THE DENSITY OF A FERMI GAS AT A CLASSICAL TURNING POINT

Noninteracting spinless fermions of mass m occupy, at zero temperature, every orbital of a one-dimensional potential V(x) with energy below the chemical potential μ. The classical turning point x_t is defined by V(x_t) = μ, and the axis is oriented so that F = V′(x_t) is positive; the allowed region lies at x < x_t. Near the edge the potential is replaced by its tangent,

V(x) = μ + F(x − x_t).

Problems 1 to 6 treat this linear potential on the whole line. Problem 7 returns to a trap with a finite number of atoms. Ai is the decaying Airy function, a prime on Ai is a derivative with respect to its argument, and O(g) is a term bounded by a constant times g in the stated limit.

PROBLEM 1. The length scale and the orbitals

Find the length l that removes all parameters from the Schrödinger equation, and find the orbital with energy μ + ε.

Solution. The equation is

−(ħ²/2m) ψ″ + F(x − x_t) ψ = ε ψ.

Put x = x_t + l z. The kinetic term acquires the factor ħ²/(2ml²) and the potential term the factor Fl. Setting the two equal gives

l = (ħ²/2mF)^(1/3), Fl = ħ²/(2ml²).

With e = ε/(Fl), division by Fl leaves

−d²ψ/dz² + zψ = eψ, or d²ψ/dz² = (z − e)ψ.

This is the Airy equation in the variable z − e. One of its two independent solutions grows without bound as z → ∞ and is excluded. The orbital is therefore

ψ_ε(x) = C Ai(z − e).

All orbitals have the same shape. A change of energy by Fl moves the orbital by l, because it moves the turning point by l.

For the next steps an integral form is needed:

Ai(z) = (1/2π) ∫ dk exp[i(k³/3 + kz)], k from −∞ to ∞.

To confirm that it solves the Airy equation, shift the contour slightly into the upper half-plane, k → k + iη with η > 0. The integrand then falls off as exp(−ηk²) at both ends. Applying d²/dz² − z produces the factor −(k² + z), and

−(k² + z) exp[i(k³/3 + kz)] = i (d/dk) exp[i(k³/3 + kz)],

whose integral vanishes.

PROBLEM 2. Normalisation in energy

The spectrum is continuous. Determine C so that ∫ψ_ε ψ_ε′ dx = δ(ε − ε′), and show that the orbitals are complete.

Solution. Ai is real, so one factor may be written as the complex conjugate of its integral form. Then

∫ dz Ai(z − a) Ai(z − b)
= (1/4π²) ∫∫ dk dk′ exp[i(k³ − k′³)/3 − ika + ik′b] ∫ dz exp[i(k − k′)z].

The z integral is 2πδ(k − k′). The cubic phases cancel, and

∫ dz Ai(z − a) Ai(z − b) = (1/2π) ∫ dk exp[ik(b − a)] = δ(a − b).

With dx = l dz and a − b = (ε − ε′)/(Fl), the overlap of two orbitals is

C² l δ((ε − ε′)/(Fl)) = C² F l² δ(ε − ε′).

Hence C² = 1/(Fl²).

For completeness, expand a square-integrable function f(z) with coefficients c(a) = ∫ Ai(z − a) f(z) dz. Inserting the integral form shows that the Fourier transform of c is that of f, apart from the factor exp(ik³/3) or its conjugate, according to the sign convention of the transform. A factor of modulus one preserves the norm and can be inverted. No part of f is lost, so the orbitals are complete.

PROBLEM 3. The sum over occupied orbitals

Add the densities of all orbitals with ε < 0 and obtain a closed form.

Solution. With energy-normalised orbitals the density is

n(x) = ∫ dε |ψ_ε(x)|², ε from −∞ to 0.

Substitute ε = −Fl u, so that dε contributes Fl and C² contributes 1/(Fl²):

n = (1/l) ∫₀^∞ du Ai(z + u)² = (1/l) ∫_z^∞ dv Ai(v)².

An antiderivative follows from Ai″ = v Ai:

d/dv [v Ai² − Ai′²] = Ai² + 2v Ai Ai′ − 2Ai′ (v Ai) = Ai².

The bracket vanishes as v → ∞. The lower limit gives

n(x) = (1/l) [Ai′(z)² − z Ai(z)²], z = (x − x_t)/l.

This is the Airy-gas density. The integral form also gives its slope,

dn/dz = −Ai(z)²/l.

The slope is never positive, so in the linear potential the density cannot increase on the way outward. It is stationary where Ai vanishes. Since the slope has the same sign on both sides of such a point, each is a level step in the profile and not a maximum. The first zero of Ai below the edge lies at z = −2.338.

PROBLEM 4. The same density in phase space

Find the Wigner function of the Airy gas, and identify the replacement that turns its density into the Thomas–Fermi density.

Solution. Let ρ(x, x′) be the one-particle density matrix, and define

f(x, p) = ∫ ds exp(−ips/ħ) ρ(x + s/2, x − s/2), n(x) = ∫ dp f(x, p)/(2πħ).

Problem 3 gives, for two positions z and z′ in units of l,

ρ = (1/l) ∫₀^∞ du Ai(z + u) Ai(z′ + u).

Put s = ly and q = pl/ħ. The required integral for one orbital is

w(z, q) = ∫ dy exp(−iqy) Ai(z + y/2) Ai(z − y/2).

Use the integral form for the first factor and its conjugate for the second. The y integral produces 2πδ((k + k′)/2 − q). Write k = q + r/2 and k′ = q − r/2. Then

(k³ − k′³)/3 = q²r + r³/12,

and therefore

w = (1/2π) ∫ dr exp[i(r³/12 + r(z + q²))].

The substitution r = 2^(2/3) t turns r³/12 into t³/3, with the result

w(z, q) = 2^(2/3) Ai(2^(2/3)(z + q²)).

Now replace z by z + u and integrate over u from 0 to ∞:

f = ∫_b^∞ dt Ai(t), b = 2^(2/3)(z + q²).

Since p²/2m = Fl q², the combination z + q² equals (H − μ)/(Fl), where H(x, p) is the classical energy. The Wigner function thus depends on position and momentum through the classical energy alone.

The integral of Ai over the whole line is 1, and over the positive half-line it is 1/3. Hence f tends to 1 deep below the Fermi energy and to 0 far above it, and it equals 1/3 on the classical Fermi curve H = μ.

Thomas–Fermi theory replaces f by 1 where H < μ and by 0 elsewhere. At z < 0 the occupied interval is |q| < √(−z), so

n_TF = (1/2πl) · 2√(−z) = √(−z)/(πl).

At z > 0 no momentum satisfies H < μ, and n_TF = 0. The difference between the two densities comes entirely from the replacement of the smooth, oscillating f by a sharp step.

How does the density of the Airy gas differ from the Thomas–Fermi density near the edge? Both are plotted against z after multiplication by l, which leaves no parameter to be fixed. The Airy density descends in soft steps that weave about the Thomas–Fermi curve, and it continues as a tail beyond z = 0, where the Thomas–Fermi density has ended.

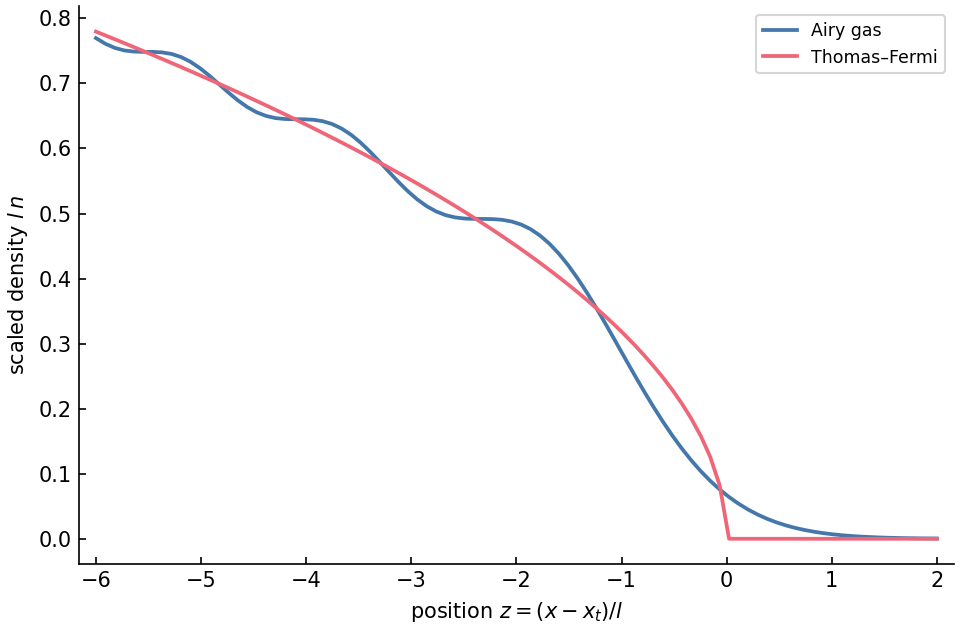

PROBLEM 5. The approach to Thomas–Fermi inside the gas

Let z = −s with s → ∞. Derive the leading correction to n_TF, including its sign.

Solution. Let ζ = (2/3)s^(3/2) and θ = ζ + π/4. The standard asymptotic expansions of the Airy function and its derivative are

Ai(−s) = π^(−1/2) s^(−1/4) [sin θ − (5/72ζ) cos θ + O(ζ^(−2))],

Ai′(−s) = −π^(−1/2) s^(1/4) [cos θ − (7/72ζ) sin θ + O(ζ^(−2))].

The second terms must be kept, because they enter the density at the order sought. Squaring gives

ln = Ai′² + s Ai²
= (√s/π) [cos²θ + sin²θ − ((14 + 10)/72ζ) sin θ cos θ + O(ζ^(−2))]
= (√s/π) [1 − (1/6ζ) sin 2θ + O(ζ^(−2))].

Here ln denotes the product of l and n. Since sin 2θ = cos 2ζ and 1/(6ζ) = 1/(4s^(3/2)),

n = (1/l) [√s/π − cos(4s^(3/2)/3)/(4πs) + O(s^(−5/2))].

The correction oscillates with an amplitude proportional to 1/|z|. Relative to the Thomas–Fermi density its amplitude is 1/(4|z|^(3/2)).

A value shows the two stages. At z = −4 the closed form gives ln = 0.64484. The Thomas–Fermi term gives 0.63662, and the two terms together give 0.64305.

The oscillation does not contradict the monotonic profile of Problem 3. Differentiation with respect to s gives a smooth slope 1/(2π√s) and an oscillating slope sin(2ζ)/(2π√s) at leading order. Their sum touches zero without changing sign.

PROBLEM 6. The tail and the number of particles beyond the edge

Find the leading form of n for z → ∞. Then find the number of particles at x > x_t.

Solution. Now let ζ = (2/3)z^(3/2). The expansions on the decaying side are

Ai(z) = [exp(−ζ)/(2√π z^(1/4))] [1 − 5/(72ζ) + O(ζ^(−2))],

Ai′(z) = −[z^(1/4) exp(−ζ)/(2√π)] [1 + 7/(72ζ) + O(ζ^(−2))].

The leading parts of Ai′² and z Ai² are equal and cancel in the density. The next terms leave

ln = (√z exp(−2ζ)/4π) [(14 + 10)/(72ζ) + O(ζ^(−2))].

The fraction is 1/(3ζ) = 1/(2z^(3/2)), so that

n = [exp(−4z^(3/2)/3)/(8πlz)] [1 + O(z^(−3/2))].

The exponent is twice that of the orbital at the Fermi energy.  At z = 4 the closed form gives ln = 2.14 × 10⁻⁷, and the leading tail gives 2.32 × 10⁻⁷.

For the number beyond the edge, integrate the form found in Problem 3 and exchange the order of integration:

N_out = ∫₀^∞ dz ∫_z^∞ dv Ai(v)² = ∫₀^∞ dv v Ai(v)².

The Airy equation provides the antiderivative

v Ai² = (1/3) d/dv [Ai Ai′ − v Ai′² + v² Ai²].

The upper limit contributes nothing, and the lower limit gives N_out = −Ai(0)Ai′(0)/3. The values at the origin are

Ai(0) = 3^(−2/3)/Γ(2/3), Ai′(0) = −3^(−1/3)/Γ(1/3).

By the reflection formula, Γ(1/3)Γ(2/3) = 2π/√3. Therefore

N_out = 1/(6π√3) = 0.0306.

The length l has dropped out. A steeper potential shortens the tail and raises the edge density in inverse proportion, and the number of particles in the tail of the linear-potential gas stays the same.

PROBLEM 7. The edge of a trapped gas of ⁴⁰K atoms

A gas of N = 50 atoms of ⁴⁰K, all in one internal state, is held in a one-dimensional harmonic trap V = mω²x²/2 at zero temperature. Interactions are set to zero. The given oscillation frequency is ω/2π = 100 Hz and the given atomic mass is 39.964 amu. Find the edge length l and the density around the right-hand edge. Compare the result with the sum over the N occupied oscillator orbitals.

Solution. A neutral ⁴⁰K atom contains 19 protons, 21 neutrons and 19 electrons. This is an odd number of spin-1/2 particles, so the atom is a fermion. With one internal state occupied, each orbital holds one atom, as the spinless model requires.

The highest occupied level is (N − 1/2)ħω and the lowest empty one is (N + 1/2)ħω. Any μ between them describes the same ground state; the midpoint μ = Nħω is chosen here. With the oscillator length a = √(ħ/mω),

x_t = √(2N) a, F = mω²x_t.

Insertion into the definition of l gives

l³ = ħ²/(2m²ω²x_t) = a⁴/(2x_t), l = a/(√2 N^(1/6)).

The numerical lengths are a = 1.59 µm, x_t = 15.9 µm and l = 0.586 µm.

The tangent potential omits the term mω²(x − x_t)²/2. Its ratio to the linear term has magnitude

|x − x_t|/(2x_t) = |z| l/(2x_t) = |z|/(4N^(2/3)).

At |z| = 1 this ratio is 0.0184. It decreases with growing N at fixed z.

The density at the turning point is

n(x_t) = Ai′(0)²/l = 0.114 µm⁻¹,

where Thomas–Fermi theory gives zero. For the comparison, the finite sum is

n_N(x) = Σ H_k(x/a)² exp(−x²/a²)/(√π 2^k k! a), k = 0, …, N − 1,

with H_k the Hermite polynomials. The densities near the edge, all in µm⁻¹, are as follows.

z = −2, x − x_t = −1.17 µm:
Airy 0.829; finite sum 0.818; Thomas–Fermi 0.768

z = −1, x − x_t = −0.586 µm:
Airy 0.490; finite sum 0.484; Thomas–Fermi 0.543

z = 0, x − x_t = 0:
Airy 0.114; finite sum 0.113; Thomas–Fermi 0

z = 1, x − x_t = 0.586 µm:
Airy 0.0120; finite sum 0.0116; Thomas–Fermi 0

At these four points the finite sum differs from the Airy result by less than one twentieth of the latter. The comparison includes both approximations made at the edge: the tangent potential, and the replacement of N discrete levels by a continuum without a lower end.

The Airy model also assigns N_out atoms to the region beyond each turning point. For the two edges together this is 0.0613 atoms, independent of the trap frequency and the atomic mass.

The dependence on atom number follows from l ∝ N^(−1/6) at fixed ω and m. Multiplying N by 64 halves l and doubles the density at the turning point. The profile expressed as ln against z remains

ln = Ai′(z)² − z Ai(z)².